# Velocity renormalisation and the first magic angle of a twisted bilayer

**Lecturer:** Two honeycomb layers are twisted by a small angle $\theta$. Within a model that keeps eight states, the velocity at the Dirac point becomes

$$\frac{v^*}{v}=\frac{1-3\alpha_1^2}{1+3\alpha_0^2+3\alpha_1^2},\qquad \alpha_i=\frac{w_i}{\hbar v k_\theta}.$$

Here $v$ is the velocity of a single layer, $w_0$ and $w_1$ are interlayer couplings between like and unlike sublattices, and $k_\theta$ is the momentum mismatch caused by the twist. The first magic angle is the one at which $v^*$ vanishes.

**Student:** I won't accept the eight states until I see where they come from. What are the premises?

**Lecturer:** There are four.

1. Each layer has nearest-neighbour hopping $-t_0$ with $t_0>0$, and we expand it to first order in momentum about one Dirac point.
2. Interlayer hopping is real and depends on the in-plane distance between the two atoms, with one function for like sublattices and another for unlike ones. We keep its Fourier components at the shortest wavevectors, of length $K$, and ignore their change over the small momenta considered.
3. The rotation of the Dirac axes by $\pm\theta/2$ inside each layer is dropped. The twist then enters through the mismatch of the Dirac points.
4. From a layer-1 state we keep the layer-2 states it couples to, and no further states.

Spin and the other valley are left out, so everything below concerns one spin and one valley.

## The single layer

**Student:** Fix the axes first. Signs and phases could change the answer.

**Lecturer:** Before the twist, let a lattice vector of length $a$ lie along $x$. The vector from an A atom to a B atom in the same cell is $\boldsymbol\tau=(0,a/\sqrt3)$, and the other two A-to-B neighbour vectors are $(\pm a/2,-a/(2\sqrt3))$. One Dirac point is $\mathbf K^{(1)}=K(1,0)$ with $K=4\pi/(3a)$. Bloch sums carry the phase $e^{i\mathbf p\cdot\mathbf r}$ at each atomic position $\mathbf r$. With $\mathbf p=\mathbf K^{(1)}+\mathbf k$, the A–B element is

$$-t_0\left[e^{ik_ya/\sqrt3}+2\cos\!\left(\tfrac{2\pi}{3}+\tfrac{k_xa}{2}\right)e^{-ik_ya/(2\sqrt3)}\right]
\simeq \tfrac{\sqrt3}{2}\,t_0a\,(k_x-ik_y).$$

The constant terms cancel because $2\cos(2\pi/3)=-1$. With $\hbar v=\sqrt3\,t_0a/2$ this is the off-diagonal element of

$$h(\mathbf k)=\hbar v\,\boldsymbol\sigma\cdot\mathbf k,$$

where $\boldsymbol\sigma=(\sigma_x,\sigma_y)$ acts on the sublattices.

## The coupling between layers

**Student:** Now the twist. Why does one state couple to three?

**Lecturer:** The Dirac point has three equivalent corners,

$$\mathbf K^{(j)}=K\mathbf n_j,\qquad \mathbf n_j=(\cos\varphi_j,\sin\varphi_j),\qquad \varphi_j=0,\ \tfrac{2\pi}{3},\ \tfrac{4\pi}{3}.$$

They differ by reciprocal lattice vectors $\mathbf G^{(j)}=\mathbf K^{(j)}-\mathbf K^{(1)}$. Rotate layer 1 by $-\theta/2$ and layer 2 by $+\theta/2$ about an axis through an A atom of each layer.

Hopping that depends on the separation of the atoms couples momentum $\mathbf p$ in layer 1 to $\mathbf p'$ in layer 2 if $\mathbf p+\mathbf G_1=\mathbf p'+\mathbf G_2$, where $\mathbf G_1$ and $\mathbf G_2$ are reciprocal vectors of the respective layers. Measure $\mathbf k$ and $\mathbf k'$ from the rotated points $\mathbf K^{(1)}_1$ and $\mathbf K^{(1)}_2$. If both are small compared with $K$, the two sides must lie near the same corner $j$. Then

$$\mathbf k'=\mathbf k+\mathbf q_j,\qquad \mathbf q_j=\mathbf K_1^{(j)}-\mathbf K_2^{(j)}.$$

The three corners are the shortest wavevectors available, so premise 2 keeps three terms. Subtracting the rotated vectors gives

$$\mathbf q_j=k_\theta\hat{\mathbf q}_j,\qquad k_\theta=2\sin\!\left(\frac{\theta}{2}\right)K,\qquad \hat{\mathbf q}_j=(\sin\varphi_j,-\cos\varphi_j).$$

Thus $\hat{\mathbf q}_j$ is perpendicular to $\mathbf n_j$.

**Student:** And the sublattice structure of each coupling?

**Lecturer:** Summing over atomic positions leaves the phase $e^{i\mathbf G^{(j)}\cdot(\boldsymbol\tau_\alpha-\boldsymbol\tau_\beta)}$ between sublattice $\alpha$ of layer 1 and $\beta$ of layer 2. Each scalar product can be evaluated in the unrotated frame, because a rotation of a whole layer preserves it. With $\boldsymbol\tau_A=0$ and $\boldsymbol\tau_B=\boldsymbol\tau$, we find $\mathbf G^{(j)}\cdot\boldsymbol\tau=\varphi_j$ up to a multiple of $2\pi$. Hence

$$T_j=\begin{pmatrix}w_0&w_1e^{-i\varphi_j}\\ w_1e^{i\varphi_j}&w_0\end{pmatrix}=w_0+w_1\,\boldsymbol\sigma\cdot\mathbf n_j .$$

The amplitudes are the same for all $j$ because the hopping depends on distance alone. They are real because the Fourier transform of a real isotropic function is real. So each $T_j$ is Hermitian.

## Eight states and their zero modes

**Lecturer:** One layer-1 momentum and three layer-2 momenta, each with two sublattices, give

$$H(\mathbf k)=\begin{pmatrix}
h(\mathbf k)&T_1&T_2&T_3\\
T_1&h(\mathbf k+\mathbf q_1)&0&0\\
T_2&0&h(\mathbf k+\mathbf q_2)&0\\
T_3&0&0&h(\mathbf k+\mathbf q_3)\end{pmatrix}.$$

**Student:** You intend to expand about zero energy at $\mathbf k=0$. Why should the coupling leave the Dirac point there?

**Lecturer:** We solve $H(0)\Psi=0$ and see. Write $\Psi=(\chi,\psi_1,\psi_2,\psi_3)$ and define

$$Q_j=\boldsymbol\sigma\cdot\hat{\mathbf q}_j,\qquad N_j=\boldsymbol\sigma\cdot\mathbf n_j,\qquad t_j=\frac{T_j}{\hbar vk_\theta}=\alpha_0+\alpha_1N_j .$$

Unit vectors give $Q_j^2=N_j^2=1$, and perpendicular ones give $Q_jN_j=-N_jQ_j$. The lower three rows read $T_j\chi+\hbar vk_\theta Q_j\psi_j=0$, so

$$\psi_j=-Q_jt_j\chi .$$

The top row then requires $\sum_jt_jQ_jt_j\chi=0$. Moving $Q_j$ to the left reverses the sign of $N_j$:

$$t_jQ_jt_j=Q_j(\alpha_0-\alpha_1N_j)(\alpha_0+\alpha_1N_j)=(\alpha_0^2-\alpha_1^2)\,Q_j .$$

The three vectors $\hat{\mathbf q}_j$ are spaced by equal angles, so they add to zero, and so do the $Q_j$. The top row is satisfied for every two-component $\chi$.

**Student:** Could there be more zero modes, with $\chi=0$?

**Lecturer:** Then $\psi_j=-Q_jt_j\chi=0$ as well, so there is no such mode. The zero-energy space has dimension two at every coupling strength, and the other six eigenvalues of $H(0)$ are nonzero.

## The norm

**Student:** If $\chi$ is arbitrary, why not project onto layer 1 and read off the velocity?

**Lecturer:** Because the zero modes also live in layer 2. For two modes built from $\chi$ and $\chi'$, the overlap is

$$\Psi^\dagger\Psi'=\chi^\dagger\Big(1+\sum_jt_jQ_j^2t_j\Big)\chi'
=\chi^\dagger\Big(1+\sum_jt_j^2\Big)\chi' .$$

Next, $t_j^2=\alpha_0^2+\alpha_1^2+2\alpha_0\alpha_1N_j$. The last term disappears in the sum because the $\mathbf n_j$ add to zero. So

$$\Psi^\dagger\Psi'=Z\,\chi^\dagger\chi',\qquad Z=1+3\alpha_0^2+3\alpha_1^2 .$$

A normalised zero mode has weight $1/Z$ in layer 1, and two orthonormal spinors $\chi$ divided by $\sqrt Z$ give an orthonormal pair of modes.

## The velocity

**Lecturer:** For small $\mathbf k$ the perturbation is $\hbar v\,\boldsymbol\sigma\cdot\mathbf k$ in each of the four diagonal blocks. The zero modes are separated from the other six levels, so first-order degenerate perturbation theory gives the slope of the bands at $\mathbf k=0$. The matrix to diagonalise is

$$H_{\rm eff}=\frac{\hbar v}{Z}\Big[\boldsymbol\sigma\cdot\mathbf k+\sum_jt_jQ_j(\boldsymbol\sigma\cdot\mathbf k)Q_jt_j\Big].$$

**Student:** The first term is clear. The second looks as though it could point in any direction.

**Lecturer:** Split $\mathbf k$ along the perpendicular pair belonging to each $j$:

$$\boldsymbol\sigma\cdot\mathbf k=(\mathbf k\cdot\hat{\mathbf q}_j)Q_j+(\mathbf k\cdot\mathbf n_j)N_j .$$

Placing $Q_j$ on both sides keeps the first part and reverses the second:

$$Q_j(\boldsymbol\sigma\cdot\mathbf k)Q_j=(\mathbf k\cdot\hat{\mathbf q}_j)Q_j-(\mathbf k\cdot\mathbf n_j)N_j .$$

Now place $t_j$ on both sides. We already know $t_jQ_jt_j$. Since $t_j$ commutes with $N_j$,

$$t_jN_jt_j=t_j^2N_j=(\alpha_0^2+\alpha_1^2)N_j+2\alpha_0\alpha_1 .$$

The sum is therefore

$$\sum_j\Big[(\alpha_0^2-\alpha_1^2)(\mathbf k\cdot\hat{\mathbf q}_j)Q_j-(\alpha_0^2+\alpha_1^2)(\mathbf k\cdot\mathbf n_j)N_j-2\alpha_0\alpha_1\,\mathbf k\cdot\mathbf n_j\Big].$$

The last term vanishes because $\sum_j\mathbf n_j=0$. For the others, three unit vectors at equal angles satisfy

$$\sum_j(\mathbf k\cdot\mathbf n_j)\,\mathbf n_j=\sum_j(\mathbf k\cdot\hat{\mathbf q}_j)\,\hat{\mathbf q}_j=\tfrac32\,\mathbf k .$$

This follows from $\sum_j\cos^2\varphi_j=\sum_j\sin^2\varphi_j=3/2$ and $\sum_j\sin\varphi_j\cos\varphi_j=0$. We are left with

$$\tfrac32\big[(\alpha_0^2-\alpha_1^2)-(\alpha_0^2+\alpha_1^2)\big]\boldsymbol\sigma\cdot\mathbf k=-3\alpha_1^2\,\boldsymbol\sigma\cdot\mathbf k .$$

Insert this into the bracket:

$$H_{\rm eff}=\hbar v^*\,\boldsymbol\sigma\cdot\mathbf k,\qquad
\boxed{\frac{v^*}{v}=\frac{1-3\alpha_1^2}{1+3\alpha_0^2+3\alpha_1^2}}$$

The energies are $\pm\hbar|v^*||\mathbf k|$ to first order, with the same slope in every direction.

## Objections to the result

**Student:** The numerator has lost $\alpha_0$. Does hopping between like sublattices do nothing?

**Lecturer:** Its two contributions to the numerator cancel, $\tfrac32\alpha_0^2-\tfrac32\alpha_0^2$. It remains in $Z$, because it moves weight into layer 2. It therefore reduces $|v^*|$ wherever $v^*$ is nonzero, but it does not shift the zero.

Both curves cross zero at the same $\alpha_1$, and on either side of the crossing the one with like-sublattice hopping lies closer to zero, apart from their common start at $\alpha_1=0$. They show the full fraction $v^*/v$ against $\alpha_1$, once with $\alpha_0=0$ and once with $\alpha_0=\alpha_1$.

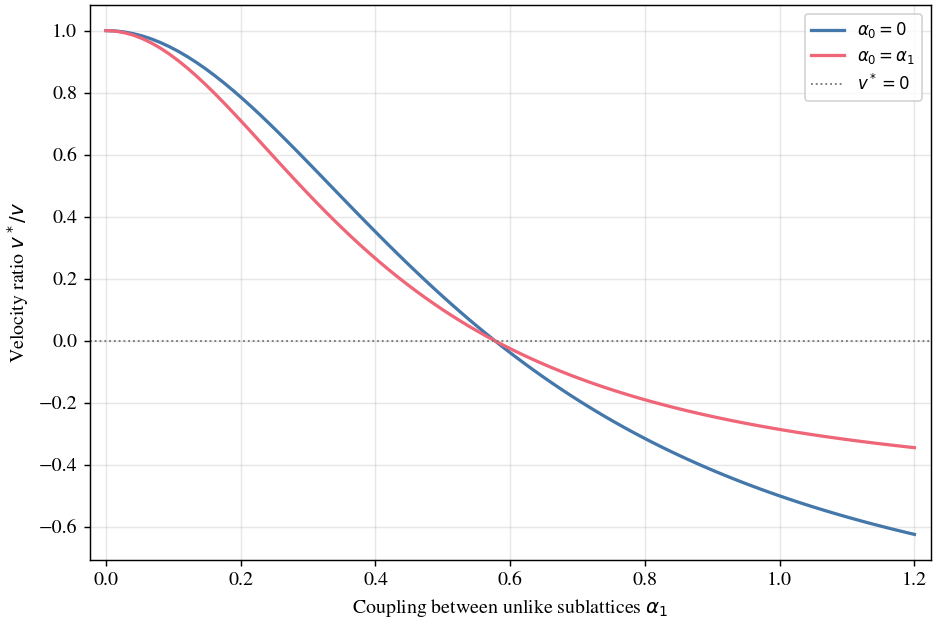

**Student:** Suppose the couplings are equal and weak. I'd have guessed $1-3\alpha^2$.

**Lecturer:** That guess omits the norm. With $\alpha_0=\alpha_1=\alpha$,

$$\frac{v^*}{v}=\frac{1-3\alpha^2}{1+6\alpha^2}=1-9\alpha^2+O(\alpha^4).$$

Three of the nine units come from the numerator and six from the norm.

**Student:** Then the weak-coupling form vanishes at $\alpha=1/3$. Which zero should I believe?

**Lecturer:** Within the eight-state model, the zero of the full fraction. The weak-coupling form dropped the terms in $\alpha^4$ and beyond, while the fraction was derived without assuming $\alpha$ small. Since $Z$ is positive, the velocity vanishes when

$$\alpha_1=\frac{1}{\sqrt3}.$$

For equal couplings $Z=3$ at that point, so a third of the weight is in layer 1 and two thirds are in layer 2.

**Student:** What does a negative $v^*$ mean on the far side?

**Lecturer:** As $\theta$ decreases, $k_\theta$ decreases and $\alpha_1$ grows. Below the magic angle $1-3\alpha_1^2$ is negative. The speed is $|v^*|$, and the sign says that the spinor $\chi$ of the upper band points opposite to $\mathbf k$ instead of along it.

**Student:** So at the magic angle the whole band is flat?

**Lecturer:** We haven't shown that. We calculated the slope at $\mathbf k=0$, and the slope is what vanishes.

## Locating the magic angle

**Student:** Turn the condition into an angle.

**Lecturer:** Setting $\alpha_1=1/\sqrt3$ gives $k_\theta=\sqrt3\,w_1/(\hbar v)$. Equate this to $2\sin(\theta/2)\,K$ with $K=4\pi/(3a)$:

$$\theta_{\rm m}=2\arcsin\!\left(\frac{3\sqrt3\,a\,w_1}{8\pi\hbar v}\right).$$

Take $w_0=w_1=w=$ 110 meV and $v=$ 1.0 × 10⁶ m/s as given. We also need a lattice constant, and for this model bilayer I assume $a=$ 0.25 nm. The steps are:

| Quantity | Value |
|---|---|
| $K=4\pi/(3a)$ | 16.8 nm⁻¹ |
| $k_\theta=\sqrt3\,w/(\hbar v)$ | 0.289 nm⁻¹ |
| $\hbar vk_\theta$ | 191 meV |
| $\theta_{\rm m}$ | 0.990° |

**Student:** And if I miss that angle and build the model at 2°?

**Lecturer:** Then $\alpha=$ 0.286, and the full fraction gives $v^*/v=$ 0.507, or $v^*=$ 5.07 × 10⁵ m/s. The weak-coupling form $1-9\alpha^2$ would give 0.265, which is lower. The model's Dirac velocity is still finite there, and it reaches zero when the twist is reduced to $\theta_{\rm m}=$ 0.990°.